Let a crystal be in a reference state in which the force on every atom vanishes, with interatomic forces of finite range. Atom $k$ of cell $l$ has position $r(lk)$, mass $M_k$ and displacement $u(lk)$, and $R_l$ is the lattice vector of its cell. Repeated Cartesian indices $a,b,c,d$ are summed. The force constants $\Phi_{ab}$ and $\Phi_{abc}$ are the second and third derivatives of the potential energy $U$ at the reference positions. The dynamical matrix is
\begin{equation}
D_{ab}(kk';q)=\sum_{l'}\frac{\Phi_{ab}(0k,l'k')}{\sqrt{M_kM_{k'}}}\,e^{iq\cdot R_{l'}} ,
\end{equation}
with eigenvalues $\omega^2$ and eigenvectors normalised by $\sum_k e_a^*(k)e_a(k)=1$. For a mode with $\omega^2>0$ that a uniform dilation does not mix with a degenerate partner, and a dilation that moves all atoms in proportion to their positions, the mode Gr\"uneisen parameter is
\begin{equation}
\gamma=-\frac{\partial\ln\omega}{\partial\ln V}
=-\frac{1}{6\omega^2}\sum_{kk'l'}\sum_{l''k''}\Phi_{abc}(0k,l'k',l''k'')\,
\frac{e_a^*(k)\,e_b(k')}{\sqrt{M_kM_{k'}}}\,e^{iq\cdot R_{l'}}\,r_c(l''k'') .
\label{main}
\end{equation}
The comments below take this formula piece by piece and then evaluate it in closed form for a body-centred cubic crystal.

\paragraph{The factor 1/6.}
It is not the $1/3!$ of the Taylor series of $U$. Differentiating the cubic term of that series twice cancels its prefactor, and at displaced positions the second derivatives are, to first order,
\begin{equation}
\Phi_{ab}(0k,l'k')+\sum_{l''k''}\Phi_{abc}(0k,l'k',l''k'')\,u_c(l''k'') ,
\end{equation}
with prefactor one. A dilation has $u_c=\eta\,r_c$, so that $V$ is multiplied by $(1+\eta)^3$ and $d\ln V=3\,d\eta$ at $\eta=0$. Since $d\ln\omega=d\omega^2/(2\omega^2)$, the factor is $1/2$ from the square root times $1/3$ from the volume.

\paragraph{The missing change of the eigenvector.}
Write $\omega^2=e^\dagger De$ and let a prime denote $d/d\eta$. The terms with $e'$ are
\begin{equation}
e'^\dagger De+e^\dagger De'=\omega^2\,(e^\dagger e)'=0 ,
\end{equation}
because $e$ is an eigenvector of the Hermitian matrix $D$ and stays normalised. What remains is $(\omega^2)'=e^\dagger D'e$, which is the sum in (\ref{main}).

\paragraph{The wave vector that is held fixed.}
The phase $q\cdot R_{l'}$ was not differentiated. The mode is therefore followed at fixed phase between cells, and its Cartesian wave vector shrinks as $q/(1+\eta)$. If $\omega$ is instead regarded as a function of Cartesian $q$ and of $\eta$, the chain rule gives
\begin{equation}
\gamma=-\frac13\left.\frac{\partial\ln\omega}{\partial\eta}\right|_{q}+\frac13\,q\cdot\nabla_q\ln\omega .
\end{equation}
On an acoustic branch with $\omega=v|q|$ at small $q$, where $v$ may depend on direction, the last term equals $1/3$. Hence $\gamma=1/3-\partial\ln v/\partial\ln V$ there: the parameter of the frequency and that of the sound velocity differ by $1/3$.

\paragraph{The position that grows without bound.}
The sum contains $r_c(l''k'')$ itself, which seems to depend on the origin. Shifting the whole crystal leaves every $\Phi_{ab}$ unchanged, so
\begin{equation}
\sum_{l''k''}\Phi_{abc}(0k,l'k',l''k'')=0 .
\label{shift}
\end{equation}
Adding a constant vector to all $r(l''k'')$ thus changes nothing. With the origin at atom $0k$ and forces of finite range, the sum has finitely many terms, each with a bounded position.

\paragraph{From pair forces to cubic force constants.}
Take one atom per cell and a pair potential $V_i(r)$ for neighbour shell $i$, whose bond length is $r_i$. Define
\begin{equation}
A_i=V_i''(r_i),\qquad B_i=V_i'(r_i)/r_i,\qquad C_i=V_i'''(r_i) .
\end{equation}
Here $A_i$ is the stiffness along the bond and $B_i$ the stiffness across it, which comes from the bond tension. For a bond vector $R=r\,n$ with $|n|=1$, the derivatives of $V(|R|)$ are
\begin{equation}
\phi_{ab}=(A-B)\,n_an_b+B\,\delta_{ab},
\end{equation}
\begin{equation}
\phi_{abc}=\left[C-\frac{3(A-B)}{r}\right]n_an_bn_c+\frac{A-B}{r}\left(\delta_{ab}n_c+\delta_{ac}n_b+\delta_{bc}n_a\right).
\end{equation}
The bond energy depends on $R+u(R)-u(0)$, so each derivative with respect to $u(0)$ brings a minus sign. Therefore $\Phi_{abc}(0,R,R)=-\phi_{abc}(R)$ and $\Phi_{abc}(0,R,0)=\Phi_{abc}(0,0,R)=+\phi_{abc}(R)$. With atom 0 at the origin, the sum over the third atom gives $-\phi_{abc}R_c$ for the pair $(0,R)$ and $+\sum_R\phi_{abc}R_c$ for the pair $(0,0)$. Since $R$ and $-R$ occur together, (\ref{main}) becomes
\begin{equation}
\gamma=-\frac16\,\frac{S}{K},\qquad
K=M\omega^2=\sum_R(1-\cos q\cdot R)\,e_a^*e_b\,\phi_{ab},\qquad
S=\sum_R(1-\cos q\cdot R)\,e_a^*e_b\,\phi_{abc}R_c .
\label{ks}
\end{equation}
Contraction with $R_c$ gives
\begin{equation}
\phi_{abc}R_c=(rC-A+B)\,n_an_b+(A-B)\,\delta_{ab} .
\end{equation}
So $S$ follows from $K$ by the replacements $A\to rC$ and $B\to A-B$, which are the logarithmic derivatives $r\,dA/dr$ and $r\,dB/dr$.

\paragraph{The body-centred cubic crystal at the points N and H.}
Let the cube edge be $a$. The first shell has eight atoms at $(\pm1,\pm1,\pm1)\,a/2$ and the second has six at distance $a$ along the cube axes. At the zone-boundary point N, $q=(\pi/a)(1,1,0)$, every $\cos q\cdot R$ is $1$ or $-1$. The atoms with cosine $-1$ are the four first neighbours whose $x$ and $y$ coordinates have equal sign, and the four second neighbours on the $x$ and $y$ axes. Summing over these eight atoms with weight 2 gives a $3\times3$ matrix with eigenvectors along $[110]$ (L), $[1\bar10]$ (T$_1$) and $[001]$ (T$_2$), and
\begin{equation}
\begin{array}{l}
K_{\rm L}=\frac{16}{3}A_1+\frac83B_1+4A_2+4B_2,\\[4pt]
K_{\rm T1}=8B_1+4A_2+4B_2,\\[4pt]
K_{\rm T2}=\frac83A_1+\frac{16}{3}B_1+8B_2 .
\end{array}
\label{kn}
\end{equation}
The cubic sums are
\begin{equation}
\begin{array}{l}
S_{\rm L}=\frac{16}{3}r_1C_1+\frac83(A_1-B_1)+4r_2C_2+4(A_2-B_2),\\[4pt]
S_{\rm T1}=8(A_1-B_1)+4r_2C_2+4(A_2-B_2),\\[4pt]
S_{\rm T2}=\frac83r_1C_1+\frac{16}{3}(A_1-B_1)+8(A_2-B_2) .
\end{array}
\label{sn}
\end{equation}
At the point H, $q=(2\pi/a)(1,0,0)$, all first neighbours have cosine $-1$ and all second neighbours have cosine $1$. The three modes are degenerate, with
\begin{equation}
K_{\rm H}=\frac{16}{3}(A_1+2B_1),\qquad S_{\rm H}=\frac{16}{3}\left[r_1C_1+2(A_1-B_1)\right].
\end{equation}

\paragraph{The equilibrium condition, and when to use it.}
The energy per atom is $4V_1(r_1)+3V_2(r_2)$. Its derivative with respect to $\eta$ is $4r_1^2B_1+3r_2^2B_2$, and with $r_1^2=3a^2/4$ and $r_2=a$ this equals $3a^2(B_1+B_2)$. Zero static pressure therefore requires
\begin{equation}
B_2=-B_1 .
\end{equation}
The two tensions need not vanish one by one. The condition holds at $\eta=0$, and it may be inserted into (\ref{kn}) and (\ref{sn}), but not into (\ref{kn}) before the derivative is taken. For T$_1$ the early insertion gives $K_{\rm T1}=4(A_2+B_1)$, and the replacements then produce $4r_2C_2+4(A_1-B_1)$. This differs from the correct sum by
\begin{equation}
S_{\rm T1}-\left[4r_2C_2+4(A_1-B_1)\right]=4(A_1+A_2) ,
\end{equation}
because $B_1+B_2$ has the slope $A_1+A_2$ under dilation although its value is zero.

\paragraph{Numbers, and the comparison with a strained lattice.}
Take the mass of tungsten, $M=183.84$ amu, and the following assumed parameters of a model crystal: $a=0.32$ nm, $A_1=60$ N/m, $A_2=40$ N/m, $B_1=-2$ N/m, $C_1=-2000$ N/(m\,nm) and $C_2=-1000$ N/(m\,nm), with $B_2=-B_1$. The results belong to this model. For the comparison each $V_i$ is a cubic polynomial in $r-r_i$ with these derivatives. The frequencies are recomputed from the second derivatives of the strained lattice at $\eta=\pm0.0001$, and $\gamma$ is the difference quotient of $-\ln\omega$ with respect to $\ln V$. That route uses no cubic force constant in a perturbation formula.

\begin{center}
\begin{tabular}{lccccc}
mode & $K$ (N/m) & $\hbar\omega$ (meV) & $S$ (N/m) & $\gamma=-\frac16\,S/K$ & $\gamma$, strained\\
\hline
N, L & $482.7$ & $26.2$ & $-3919$ & $1.353$ & $1.353$\\
N, T$_1$ & $152.0$ & $14.7$ & $-632.0$ & $0.6930$ & $0.6930$\\
N, T$_2$ & $165.3$ & $15.3$ & $-843.4$ & $0.8502$ & $0.8502$\\
H & $298.7$ & $20.6$ & $-2295$ & $1.281$ & $1.281$
\end{tabular}
\end{center}

The last two columns agree to a relative difference below $0.00001$. Inserting the equilibrium condition too early would have given $1.13$ for T$_1$ in place of $0.693$.

\paragraph{A bond can matter for $\gamma$ without mattering for $\omega$.}
Set both tensions to zero at the reference volume. Then $K_{\rm T1}=4A_2$, and the first neighbours do not enter the frequency of T$_1$, whose motion is perpendicular to the four first-neighbour bonds that count. Yet (\ref{sn}) gives
\begin{equation}
\gamma_{\rm T1}=-\frac{2A_1+A_2+r_2C_2}{6A_2}\qquad(B_1=B_2=0) .
\end{equation}
Dilation stretches the first-neighbour bonds and puts them under tension, and the tension supplies a restoring force across the bond. For $A_1>0$ this raises $\omega$ on expansion and lowers $\gamma$. In the model of the table, with its nonzero $B_1$, the corresponding term $-\frac43(A_1-B_1)/K_{\rm T1}$ contributes $-0.544$ to $\gamma_{\rm T1}$. Thus the components of $\Phi_{abc}$ across a bond cannot be dropped on the ground that the bond is free of tension: they contain $(A-B)/r$, not $B/r$.

\paragraph{Degenerate modes and a general strain.}
For a strain $u_c=\eta\,s_{cd}r_d$ with a fixed symmetric matrix $s$, the same steps without the volume factor give
\begin{equation}
-\frac{d\ln\omega}{d\eta}=-\frac{1}{2\omega^2}\sum_{kk'l'}\sum_{l''k''}\Phi_{abc}(0k,l'k',l''k'')\,
\frac{e_a^*(k)e_b(k')}{\sqrt{M_kM_{k'}}}\,e^{iq\cdot R_{l'}}\,s_{cd}\,r_d(l''k'') ,
\label{strain}
\end{equation}
again for atoms that follow the strain. In a degenerate level, $e$ must be chosen so that the perturbation is diagonal within the level. At H a dilation gives a multiple of the unit matrix, and any polarisation serves. A stretch along $z$ alone ($s_{zz}=1$, other elements zero) gives a matrix that is diagonal in $x,y,z$, since the off-diagonal terms cancel over the signs of the eight bonds. The two distinct values are
\begin{equation}
-\frac{d\ln\omega_z}{d\eta}=-\frac{r_1C_1+6(A_1-B_1)}{6(A_1+2B_1)},\qquad
-\frac{d\ln\omega_x}{d\eta}=-\frac{r_1C_1}{6(A_1+2B_1)} .
\end{equation}
In the model they are $0.542$ for polarisation along $z$ and $1.65$ for polarisation along $x$ or $y$. The vector $(1,1,1)/\sqrt3$ would return their average over the three polarisations, $1.28$, which is the dilation value $\gamma_{\rm H}$ and not the response of any mode at H to this stretch.

\paragraph{Internal relaxation.}
In a crystal with several atoms per cell, a strain can leave forces on the atoms. Each sublattice then shifts by a further $\eta\,w(k)$, fixed to first order by zero force:
\begin{equation}
\sum_{l'k'}\Phi_{ab}(0k,l'k')\left[s_{bd}\,r_d(l'k')+w_b(k')\right]=0 .
\label{relax}
\end{equation}
When the optical modes at $q=0$ have nonzero frequency, this fixes $w$ up to a common translation, which drops out by (\ref{shift}). In (\ref{strain}) $s_{cd}r_d(l''k'')$ is replaced by $s_{cd}r_d(l''k'')+w_c(k'')$, and in (\ref{main}) $r_c$ by $r_c+w_c$. The body-centred crystal above has one atom per cell, so $w$ is a common translation and its results stand.

\paragraph{The smallest case with relaxation: two atoms on a line.}
Let a chain of period $L$ have atoms 1 at $nL$ and atoms 2 at $nL+d$, moving along the line. The bonds of length $d$ and $L-d$ have second derivatives $k_1,k_2$ and third derivatives $g_1,g_2$. Under the strain $\eta$, (\ref{relax}) for atom 2, with atom 1 of the home cell held at the origin, reads
\begin{equation}
(k_1+k_2)(d+w)-k_2L=0 .
\end{equation}
The first bond therefore lengthens by $\eta(d+w)=\eta Lk_2/(k_1+k_2)$ and the second by $\eta Lk_1/(k_1+k_2)$: the softer bond takes the larger share. The optical mode at $q=0$ has $\mu\omega^2=k_1+k_2$, where $\mu$ is the reduced mass. Its derivative is the sum of each $g_i$ times the lengthening of its bond per unit $\eta$, so
\begin{equation}
-\frac{d\ln\omega}{d\eta}=-\frac{L\,(g_1k_2+g_2k_1)}{2(k_1+k_2)^2} .
\end{equation}
Without $w$ the result would be $-[g_1d+g_2(L-d)]/[2(k_1+k_2)]$. For the assumed values $k_1=50$ N/m, $k_2=25$ N/m, $g_1=-1500$ N/(m\,nm), $g_2=-250$ N/(m\,nm), $L=0.5$ nm and $d=0.25$ nm, the relaxed chain has $2.22$ and the unrelaxed one $2.92$. Solving the force balance of the strained chain at $\eta=\pm0.0001$, with cubic bond potentials, and differencing the frequencies gives $2.22$, which confirms the relaxed formula.

Leaving out $w$ overestimates $-d\ln\omega/d\eta$ when the second bond is the softer one and underestimates it when that bond is the stiffer one; the two curves cross at $k_2=k_1$, where the bonds lengthen equally and $w=0$. The figure shows both results for the optical mode at $q=0$ against $k_2$, with $k_1=50$ N/m, $g_1=-1500$ N/(m\,nm), $g_2=-250$ N/(m\,nm), $L=0.5$ nm and $d=0.25$ nm held fixed. The relaxed result passes through a maximum, while the unrelaxed one falls throughout.

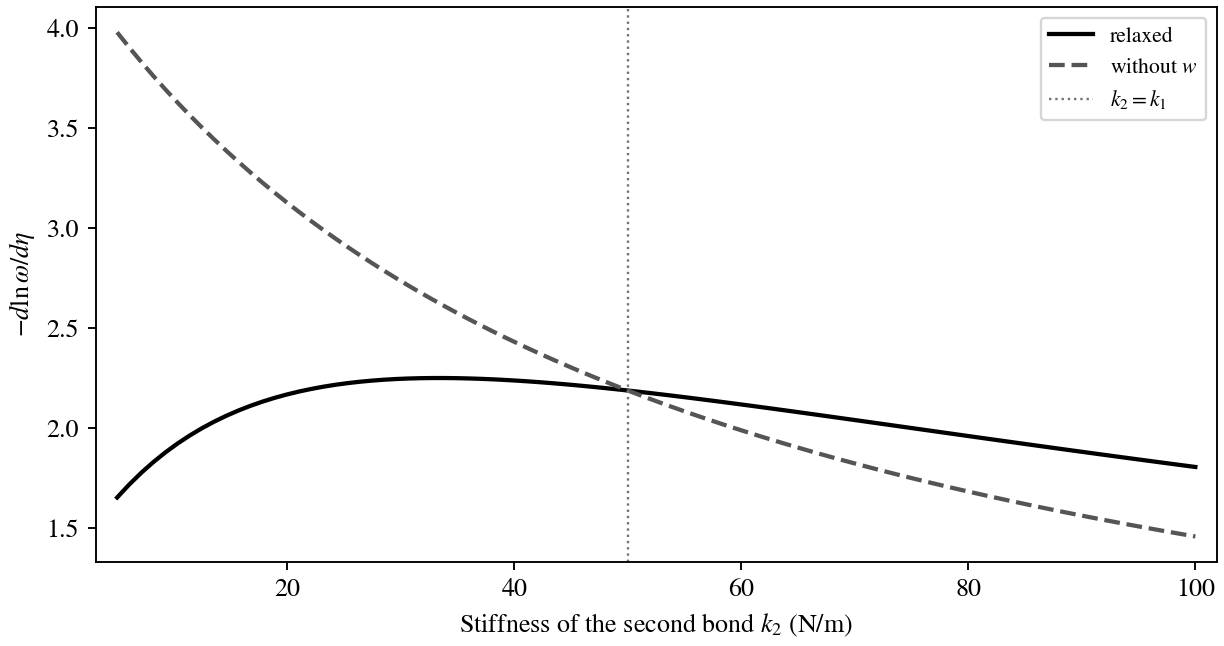

